Q: Why does dephasing help transfer between detuned quantum dots but slow it in an ordered chain?

I am modelling one electron in a long row of gate-defined silicon quantum dots: one orbital per dot, spacing a, hopping V between neighbours. Gate voltages set the dot energies, so the disorder is engineered. Gate noise makes every coherence between two different dots decay at the same rate Γ. With ħ = 1 my notes contain two statements.

(i) All dot energies equal, electron starting on one dot at x = 0:

    ⟨x²⟩ = (4V²a²/Γ) [ t − (1 − e^(−Γt))/Γ ]

(ii) Two dots detuned by ε exchange population at the rate

    k = 2V²Γ/(Γ² + ε²),

which is largest at Γ = |ε|, where k = V²/|ε|, and falls as 1/Γ for strong dephasing.

How do these follow? In what sense is k a rate if V is not small? I would like a check that does not reuse the same algebra.

A:

Both statements follow from equations of motion for the density matrix, and again from counting random phase kicks. The number k has a meaning for every V > 0, through the time integral of the population difference. Exponential exchange at rate k is the weak-hopping limit.

CONVENTIONS

V, ε and Γ are angular frequencies; V and Γ are positive. The state |n⟩ is the electron on dot n, P_n = |n⟩⟨n|, and p_n = ρ_nn is its population. The Hamiltonian is

    H = Σ_n ε_n P_n + V Σ_n ( |n+1⟩⟨n| + |n⟩⟨n+1| ).

For the ordered chain all ε_n are zero and the chain is infinite. For the pair, the dots are 1 and 2, with energies +ε/2 and −ε/2. The electron starts on dot 1, and z = p₁ − p₂, so z(0) = 1.

An exchange law dp₁/dt = −k(p₁ − p₂), with the opposite sign for p₂, would give z = e^(−2kt) and ∫₀^∞ z dt = 1/(2k). I therefore define k for any V by

    1/(2k) = ∫₀^∞ z(t) dt.      (1)

ROUTE 1: EQUATIONS OF MOTION

Let the noise be a Gaussian white shift ξ_n(t) of each dot energy, with zero mean and ⟨ξ_n(t) ξ_m(t′)⟩ = Γ δ_nm δ(t − t′). During dt the noise multiplies ρ_nm, for n ≠ m, by a phase factor whose phase has variance 2Γdt. The mean of that factor is e^(−Γdt). The noise in dt is independent of the past, so the averaged density matrix obeys

    dρ_nm/dt = −i[H,ρ]_nm − Γ(1 − δ_nm) ρ_nm.      (2)

Hence an operator A without diagonal elements in the dot basis has d⟨A⟩/dt = ⟨i[H,A]⟩ − Γ⟨A⟩. For a diagonal A the last term is absent.

1a. The ordered chain

Write T = Σ_n |n+1⟩⟨n|, so that H = V(T + T†) and x = a Σ_n n P_n. On the infinite chain TT† = T†T = 1. From [T,x] = −aT and [T†,x] = aT† the velocity operator is

    v = i[H,x] = iaV(T† − T).

It commutes with H. Since x² is diagonal,

    d⟨x²⟩/dt = ⟨w⟩,   w = xv + vx.

The operator w connects neighbouring dots and has no diagonal elements. Because [H,v] = 0, i[H,w] = 2v², and

    d⟨w⟩/dt = 2⟨v²⟩ − Γ⟨w⟩.

Squaring v gives

    v² = a²V²(2 − T² − T†²).

T² commutes with H and has no diagonal elements, so ⟨T²⟩ decays at the rate Γ from its initial value. That value is zero for an electron on one dot, so ⟨T²⟩ stays zero, and so does its conjugate. Thus ⟨v²⟩ = 2a²V² at all times.

With ⟨w⟩ = 0 at t = 0,

    ⟨w⟩ = (4V²a²/Γ)(1 − e^(−Γt)).

Integrating once more from ⟨x²⟩ = 0 gives

    ⟨x²⟩ = (4V²a²/Γ) [ t − (1 − e^(−Γt))/Γ ].      (3)

1b. The detuned pair

Let c = ρ₁₂. Equation (2) gives

    dz/dt = 2iV(c − c*),
    dc/dt = −(Γ + iε)c + iVz.

The initial coherence is zero, so

    c(t) = iV ∫₀^t e^(−(Γ+iε)u) z(t−u) du.

Inserting this in the first equation eliminates the coherence:

    dz/dt = −4V² ∫₀^t e^(−Γu) cos(εu) z(t−u) du.      (4)

Let Z(s) = ∫₀^∞ e^(−st) z(t) dt. The transform of (4) is

    sZ − 1 = −4V² (Γ+s)/[(Γ+s)² + ε²] Z,

so that

    Z(s) = 1 / { s + 4V²(Γ+s)/[(Γ+s)² + ε²] }.      (5)

The poles of Z are the roots of

    s³ + 2Γs² + (Γ² + ε² + 4V²)s + 4V²Γ = 0.

All coefficients are positive, and 2Γ(Γ² + ε² + 4V²) > 4V²Γ. By the Routh–Hurwitz criterion all three roots have negative real parts. The integral in (1) therefore converges and equals Z(0) = (Γ² + ε²)/(4V²Γ). Definition (1) then gives

    k = 2V²Γ/(Γ² + ε²).      (6)

No expansion in V was made.

1c. When the exchange is exponential

Since |z| ≤ 1, equation (4) implies |dz/dt| ≤ 4V²/Γ. Hence |z(t−u) − z(t)| ≤ 4V²u/Γ.

Replace z(t−u) in (4) by z(t) and extend the integral to infinity. The right side becomes −2kz, because ∫₀^∞ e^(−Γu) cos(εu) du = Γ/(Γ² + ε²). The first change costs at most 16V⁴/Γ³, the second at most (4V²/Γ)e^(−Γt). Integrating these errors over time gives

    |z(t) − e^(−2kt)| ≤ 4V²/Γ² + 16V⁴t/Γ³.      (7)

If V → 0 at fixed V²t, Γ and ε, the right side vanishes. In that limit the populations obey the exchange law with rate k.

ROUTE 2: COUNTING RANDOM KICKS

Now start from a different noise process. Kicks arrive as a Poisson process of rate Γ. Each kick gives every dot state its own independent phase, uniform on a full circle. Between kicks the evolution is unitary under H.

Averaging over the phases of one kick removes every ρ_nm with n ≠ m and leaves the populations unchanged. The electron then has a classical probability of being on each dot, and each possibility evolves separately. The motion is a random walk whose steps are the unitary spreads between kicks.

2a. The ordered chain

In the plane-wave basis H has the energy V(e^(iθ) + e^(−iθ)). In a time τ the amplitude to move by m dots is

    A_m = ∫ (dθ/2π) e^(imθ) f(θ),   f(θ) = e^(−2iVτ cos θ),

with θ running over one full circle. Since f is even, A_m = A_(−m), and the mean displacement is zero. Parseval's theorem gives the mean square:

    Σ_m m²|A_m|² = ∫ (dθ/2π) |df/dθ|²
                 = ∫ (dθ/2π) 4V²τ² sin²θ
                 = 2V²τ².

Let the kicks divide [0,t] into intervals τ₁, τ₂, …, including the unfinished last one. For given intervals the displacements are independent with zero mean, so their mean squares add:

    ⟨x²⟩ = 2V²a² E[ Σ_j τ_j² ].

Here E is the average over kick times. Each τ_j² is the area of the square in which two times r and r′ both lie in interval j. The sum is therefore the area of the set of pairs (r,r′) with no kick between them. A pair has no kick between its times with probability e^(−Γ|r−r′|), so

    E[ Σ_j τ_j² ] = ∫₀^t ∫₀^t e^(−Γ|r−r′|) dr dr′
                  = (2/Γ)[ t − (1 − e^(−Γt))/Γ ].      (8)

Multiplication by 2V²a² gives statement (i). For t > 0 the integrand in (8) decreases with Γ wherever r ≠ r′. More dephasing therefore means less spread in the ordered chain at every t > 0.

2b. The detuned pair

For the pair H² = Ω²/4 times the identity, with Ω² = ε² + 4V². Hence

    e^(−iHτ) = cos(Ωτ/2) − (2i/Ω) H sin(Ωτ/2).

The probability of being on the other dot after an uninterrupted time τ is

    P(τ) = (4V²/Ω²) sin²(Ωτ/2),

the same from either dot. The population difference after this time, counted from the starting dot, is 1 − 2P(τ).

At time t either no kick has occurred, or the first one came at some τ < t. After that first kick the walk restarts from the same dot with probability 1 − P(τ) and from the other dot with probability P(τ). A start from the other dot reverses the sign of z. Thus

    z(t) = e^(−Γt)[1 − 2P(t)] + Γ ∫₀^t e^(−Γτ)[1 − 2P(τ)] z(t−τ) dτ.

With q = Γ + s, define

    B(s) = ∫₀^∞ e^(−qτ)[1 − 2P(τ)] dτ
         = 1/q − 4V²/[q(q² + Ω²)]
         = (q² + ε²)/[q(q² + ε² + 4V²)].

The renewal equation becomes Z = B + ΓBZ, or Z = B/(1 − ΓB). At s = 0,

    B(0) = (Γ² + ε²)/[Γ(Γ² + ε² + 4V²)],
    1 − ΓB(0) = 4V²/(Γ² + ε² + 4V²).

Their ratio is Z(0) = (Γ² + ε²)/(4V²Γ) = 1/(2k), and statement (ii) follows with k = 2V²Γ/(Γ² + ε²).

For general s,

    Z(s) = (q² + ε²)/[ s(q² + ε²) + 4V²q ].

For ε ≠ 0 and V → 0, one pole lies at s = −2k + O(V⁴), and its residue tends to 1. The other two approach −Γ ± iε, where the numerator vanishes, so their residues tend to zero. At fixed V²t this leaves z = e^(−2kt), the exchange law again.

WHERE THE MAXIMUM COMES FROM

Take ε ≠ 0. From (Γ − |ε|)² ≥ 0 we have Γ² + ε² ≥ 2Γ|ε|. Therefore k ≤ V²/|ε|, with equality at Γ = |ε|. For Γ → ∞ the product Γk tends to 2V², which is the 1/Γ fall of the Zeno regime.

The kicks show the two competing factors. For weak hopping, the mean probability of having changed dots when a kick arrives is 2V²/(Γ² + ε²), and kicks arrive at rate Γ. While Γ ≪ |ε|, this probability is close to 2V²/ε², so k grows in proportion to Γ. When Γ ≫ |ε|, it is close to 2V²/Γ², so the shorter intervals outweigh the larger number of kicks.

BACK TO THE CHAIN WITH ENGINEERED DETUNING

Let the dot energies alternate between +ε/2 and −ε/2, so that every pair of neighbours is detuned by |ε|. Reflection about any dot is a symmetry, so each displacement between kicks has zero mean. To lowest order in V the probability of reaching a given neighbour in time τ is (4V²/ε²) sin²(ετ/2). More distant dots have probabilities of order V⁴.

Averaged over the interval length, the probability per neighbour is 2V²/(Γ² + ε²). With two neighbours and Γ kicks per unit time, the long-time growth is

    ⟨x²⟩/t → 4V²a²Γ/(Γ² + ε²) = 2ka²,

to order V² as V → 0 at fixed Γ > 0. In this weak-hopping limit dephasing speeds up the long-time spread until Γ = |ε|, where k is largest. Setting ε = 0 in the last expression reproduces the long-time slope of (3).

NUMBERS FOR A MODEL ROW OF DOTS

To restore units, replace V by V/ħ and ε by ε/ħ, with V and ε now energies; Γ is already a rate. Take an assumed hopping energy of 0.01 meV, an assumed detuning of 0.1 meV and an assumed spacing of 100 nm. These are parameters of the model.

Detuned pair:
– The best dephasing rate is |ε|/ħ = 152 ns⁻¹.
– The exchange rate there is k = 1.52 ns⁻¹.
– With Γ larger by a factor of 10, k = 0.301 ns⁻¹.
– With Γ smaller by the same factor, k = 0.301 ns⁻¹.

The last two agree because k is unchanged when Γ is replaced by (ε/ħ)²/Γ.

The plot below shows k from (6) against Γ at a hopping energy of 0.01 meV, for a detuning of 0.1 meV and for none. With detuning, k rises up to Γ = |ε|/ħ and then falls towards the curve for ε = 0, which falls throughout. For ε = 0, 2ka² is also the long-time slope of ⟨x²⟩ in the ordered chain, so the two curves show dephasing helping in one case and hindering in the other.

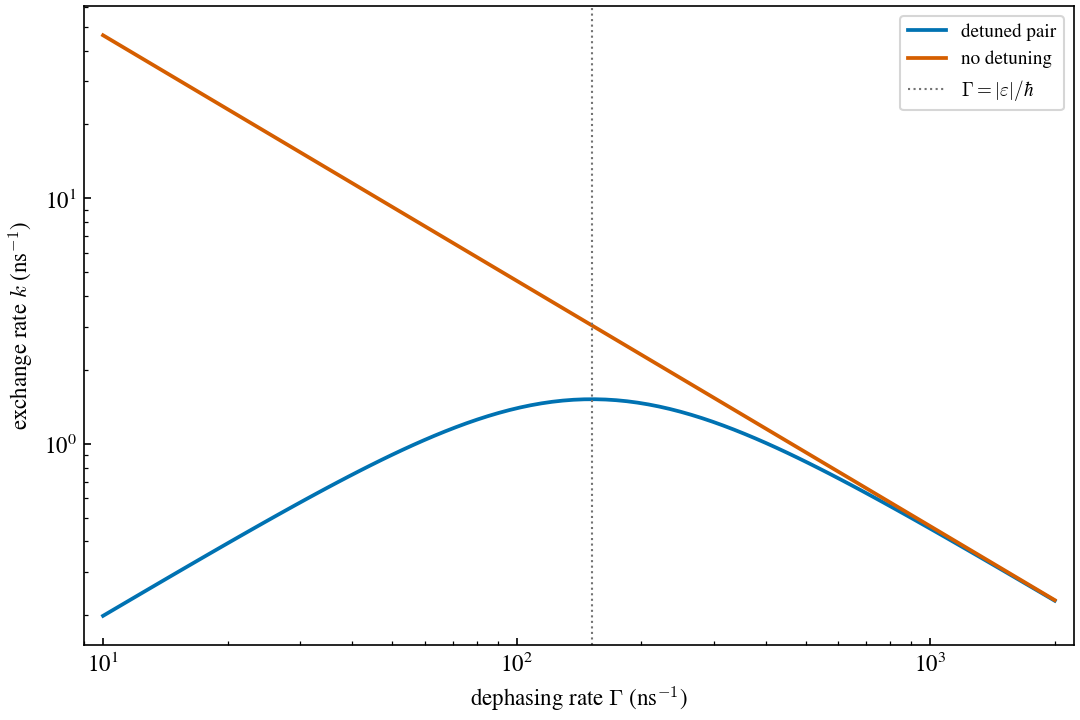

At the best dephasing rate and t = 1/(2k), the full pair equations give z = 0.368, while the exchange law gives e^(−1) = 0.368. Bound (7) allows a difference of 0.120.

Ordered chain, at Γ = 10 ns⁻¹ and t = 1 ns:
– The root-mean-square displacement from (3) is 912 nm.
– Without dephasing it would be √2 Vta/ħ = 2150 nm.

WHAT EACH ROUTE ASSUMES

Common to both:
– There is one electron, one orbital per dot and constant nearest-neighbour hopping.
– The electron starts on one dot, without coherence.
– Statement (i) needs equal dot energies and an infinite chain. Statement (ii) treats two dots alone.
– The noise drives the pair to equal populations whatever the sign of ε, because all roots of the cubic in 1b have negative real parts, so z → 0.

Route 1 assumes Gaussian white energy noise, independent from dot to dot and equally strong on each. These premises give (2) with one Γ for all coherences.

Route 2 assumes Poisson kicks that completely randomise the phases, with unitary motion between them. It uses neither Gaussian statistics nor equation (2).

The two noise processes differ in a single run but have the same averaged density matrix. In a time dt, a kick with probability Γdt removes the fraction Γdt of each coherence and leaves the populations alone, which is the last term of (2). The agreement therefore covers all averages linear in ρ, including ⟨x²⟩ and z.

For the meaning of k, both routes need only V > 0 and Γ > 0 in definition (1). Reading k as the rate of an exponential law adds the weak-hopping limit, for which (7) gives an explicit error bound.